\appendix
\section{Transparency and the splitting of the optic axes}

The optic axial angle and the Biot--Fresnel laws rest on the assumption that the crystal is transparent. This appendix locates that assumption in the derivation, replaces it by weak absorption, and evaluates the first correction for a model orthorhombic memory-oxide crystal of positive biaxial character.

\subsection{Derivation with the assumption left open}

The crystal is linear, local, non-magnetic and free of gyrotropy, and its dielectric tensor is diagonal in the orthorhombic axes $x,y,z$. Fields vary as $\exp[i(\mathbf k\cdot\mathbf r-\omega t)]$ with $\mathbf k=(\omega/c)\tilde n\,\mathbf s$, where $\mathbf s$ is a real unit wave normal. The principal indices are $\tilde n_j=n_j+i\kappa_j$ with $\kappa_j\ge 0$ and $n_x<n_y<n_z$. Define
\begin{equation}
a_j=\frac{1}{\tilde n_j^{2}},\qquad A=a_x-a_z,\qquad \eta=\mathrm{diag}(a_x,a_y,a_z).
\end{equation}
Maxwell's equations give $\mathbf s\cdot\mathbf D=0$ and require the part of $\eta\mathbf D$ transverse to $\mathbf s$ to equal $\mathbf D/\tilde n^2$. The values $1/\tilde n^2$ are therefore the eigenvalues of $\eta$ projected on the plane normal to $\mathbf s$.

Let $V$ satisfy
\begin{equation}
\tan^2V=\frac{a_x-a_y}{a_y-a_z},
\label{eq:V}
\end{equation}
so that $A\sin^2V=a_x-a_y$ and $A\cos^2V=a_y-a_z$. With $\mathbf N_\pm=(\pm\sin V,0,\cos V)$ the tensor becomes
\begin{equation}
\eta=a_y\,\mathbf 1-\frac{A}{2}\left(\mathbf N_+\mathbf N_-^{T}+\mathbf N_-\mathbf N_+^{T}\right).
\label{eq:dyad}
\end{equation}
Write $\mathbf t_\pm=\mathbf N_\pm-(\mathbf N_\pm\cdot\mathbf s)\mathbf s$ and $q_\pm=\sqrt{\mathbf t_\pm\cdot\mathbf t_\pm}=\sqrt{1-(\mathbf N_\pm\cdot\mathbf s)^2}$, with dot products taken without complex conjugation. Inserting a combination of $\mathbf t_+$ and $\mathbf t_-$ into the projected eigenvalue problem gives
\begin{equation}
\frac{1}{\tilde n_{1,2}^2}=a_y-\frac A2\left(\mathbf t_+\cdot\mathbf t_-\mp q_+q_-\right),\qquad
\mathbf D_{1,2}\propto q_-\mathbf t_+\mp q_+\mathbf t_- ,
\label{eq:modes}
\end{equation}
where the upper sign belongs to wave 1. The eigenvectors are written for $\mathbf t_\pm$ that are not parallel and $q_\pm\neq0$; the eigenvalues extend to all $\mathbf s$ by continuity. Hence
\begin{equation}
\frac{1}{\tilde n_1^2}-\frac{1}{\tilde n_2^2}=A\,q_+q_- .
\label{eq:law}
\end{equation}

Transparency enters here. If every $\kappa_j=0$, then $0<\sin^2V<1$, the angle $V$ is real, and $\mathbf N_\pm$ are real directions: the optic axes. In that case $q_+=\sin\theta_1$ and $q_-=\sin\theta_2$, where $\theta_1,\theta_2$ are the angles between the normal and the two axes, and (\ref{eq:law}) is the first Biot--Fresnel law. The vectors $\mathbf D_{1,2}$ then lie along the difference and the sum of two real unit vectors, so they bisect the dihedral angles between the planes containing the normal and each axis. Equations (\ref{eq:V})--(\ref{eq:law}) do not use reality, but this geometrical reading does.

\subsection{First correction from absorption}

To first order in $\kappa_j$,
\begin{equation}
a_j=\frac1{n_j^2}-i g_j,\qquad g_j=\frac{2\kappa_j}{n_j^3}.
\end{equation}
The angle becomes complex, $V=V_0+iU$ with $V_0$ and $U$ real. Differentiating $\sin^2V=(a_x-a_y)/(a_x-a_z)$ leaves $V_0$ at its transparent value to first order and gives
\begin{equation}
U=\frac{g_y-g_x\cos^2V_0-g_z\sin^2V_0}{A_0\sin 2V_0},\qquad A_0=\frac1{n_x^2}-\frac1{n_z^2}.
\label{eq:U}
\end{equation}
The numerator compares absorption for the two polarisations of a wave along the former optic axis: $\mathbf D$ along $y$, and $\mathbf D$ in the $xz$ plane.

The two eigenvalues coincide where $q_+=0$ or $q_-=0$. Introduce $\mathbf n=(\sin V_0,0,\cos V_0)$ and $\mathbf m=(\cos V_0,0,-\sin V_0)$, so that
\begin{equation}
\mathbf N_+=\mathbf n\cosh U+i\,\mathbf m\sinh U .
\end{equation}
For $U\neq0$, the condition $\mathbf N_+\cdot\mathbf s=1$ has the real solutions
\begin{equation}
\mathbf s_\sigma=\mathbf n\,\mathrm{sech}\,U+\sigma\,\hat{\mathbf y}\tanh U,\qquad \sigma=\pm1 .
\label{eq:sing}
\end{equation}
The condition $\mathbf N_+\cdot\mathbf s=-1$ gives the reversed directions. Each optic axis thus splits into two singular axes, displaced out of the $xz$ plane by an angle $\delta$ on either side:
\begin{equation}
\sin\delta=\tanh|U|,\qquad \delta=|U|\ \text{to first order}.
\label{eq:delta}
\end{equation}
The mirror image in the $yz$ plane gives the pair belonging to $\mathbf N_-$.

The polarisation law changes as well. On $\mathbf s_\sigma$,
\begin{equation}
\mathbf t_+\propto\mathbf u_\sigma+i\mathbf m,\qquad
\mathbf u_\sigma=\mathbf n\tanh U-\sigma\,\hat{\mathbf y}\,\mathrm{sech}\,U .
\end{equation}
Here $\mathbf u_\sigma$ and $\mathbf m$ are orthogonal unit vectors normal to $\mathbf s_\sigma$. Since $q_+=0$ while $q_-\neq0$, the projected tensor is not a multiple of the identity, and its one eigenvector is $\mathbf t_+$. The two linear polarisations have merged into one circular polarisation. Because $\mathbf u_\sigma\times\mathbf m=\sigma\mathbf s_\sigma$, the handedness is opposite on the two singular axes of a pair.

Near $\mathbf n$, let $\xi$ and $\zeta$ be the components of $\mathbf s$ along $\mathbf m$ and $\hat{\mathbf y}$. To leading order in small $\xi$, $\zeta$ and $U$, (\ref{eq:law}) becomes
\begin{equation}
\frac1{\tilde n_1^2}-\frac1{\tilde n_2^2}=A_0\sin2V_0\,\sqrt{(\xi-iU)^2+\zeta^2},
\label{eq:near}
\end{equation}
where the sign of the root labels the waves. At $\xi=0$ and $|\zeta|<|U|$ the right-hand side is imaginary: at this order the waves between the paired axes differ in absorption but not in refractive index. With $\xi=\rho\cos\varphi$, $\zeta=\rho\sin\varphi$ and $|U|\ll\rho\ll1$, the root expands as
\begin{equation}
\rho-iU\cos\varphi-\frac{U^2\sin^2\varphi}{2\rho}+\dots
\label{eq:far}
\end{equation}
The first-order term is imaginary, so the real part of the Biot--Fresnel difference changes at second order in $U$.

\subsection{Size in the model crystal}

The model crystal has assumed indices $n_x=$ 2.05, $n_y=$ 2.08 and $n_z=$ 2.16 at one frequency, and assumed extinction coefficients $\kappa_x=$ 0.001, $\kappa_y=$ 0.003 and $\kappa_z=$ 0.001. Without absorption, (\ref{eq:V}) gives $V_0=$ 32.5 degrees. This is below 45 degrees, so $z$ is the acute bisectrix and the crystal is positive.

Equation (\ref{eq:U}) gives $|U|=$ 1.19 degrees. Each optic axis is therefore replaced by two singular axes separated by $2|U|=$ 2.38 degrees. The complex angle from (\ref{eq:V}), used in (\ref{eq:delta}) without linearisation, gives a separation of 2.38 degrees.

The curve for the transparent crystal touches zero once, on the optic axis, whereas the curve with absorption crosses zero twice, on the two singular axes. Plotted is the square of the Biot--Fresnel difference from (\ref{eq:near}) along $\xi=0$, with the indices and extinction coefficients of the model crystal held fixed and, for comparison, with $U=0$. Between the singular axes the square is negative, so the difference itself is imaginary; outside them it is real.

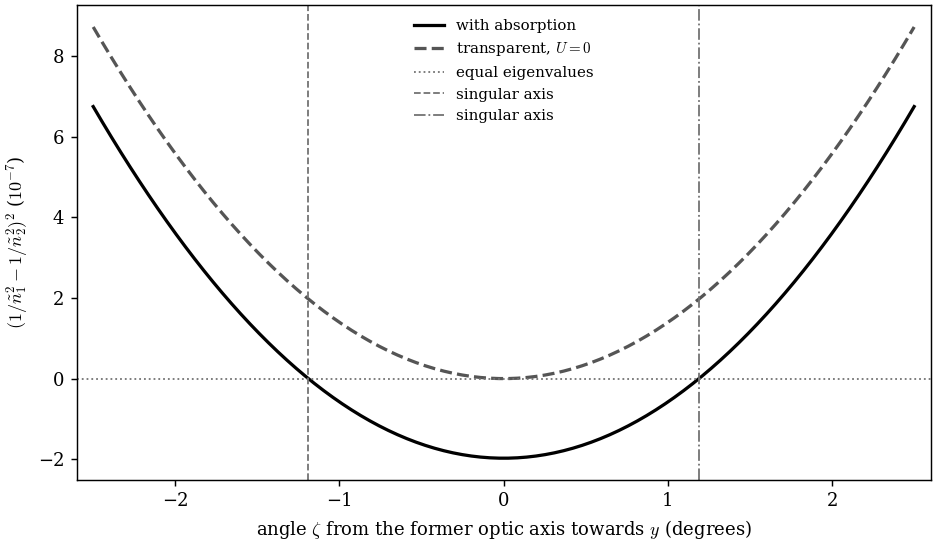

Along the former optic axis the transparent law predicts two equal indices. With absorption, the real indices remain equal to first order, but the extinction coefficients differ by
\begin{equation}
|\Delta\kappa|=\frac{n_y^3}{2}A_0|U|\sin2V_0 ,
\end{equation}
which is 0.00200 here. At 5 degrees from the former axis, towards $y$, the third term of (\ref{eq:far}) lowers the real part of the Biot--Fresnel difference by 2.83 per cent. In this model, the assumption of transparency thus changes the number and position of the degenerate directions at first order, and the real part of the difference away from them at second order.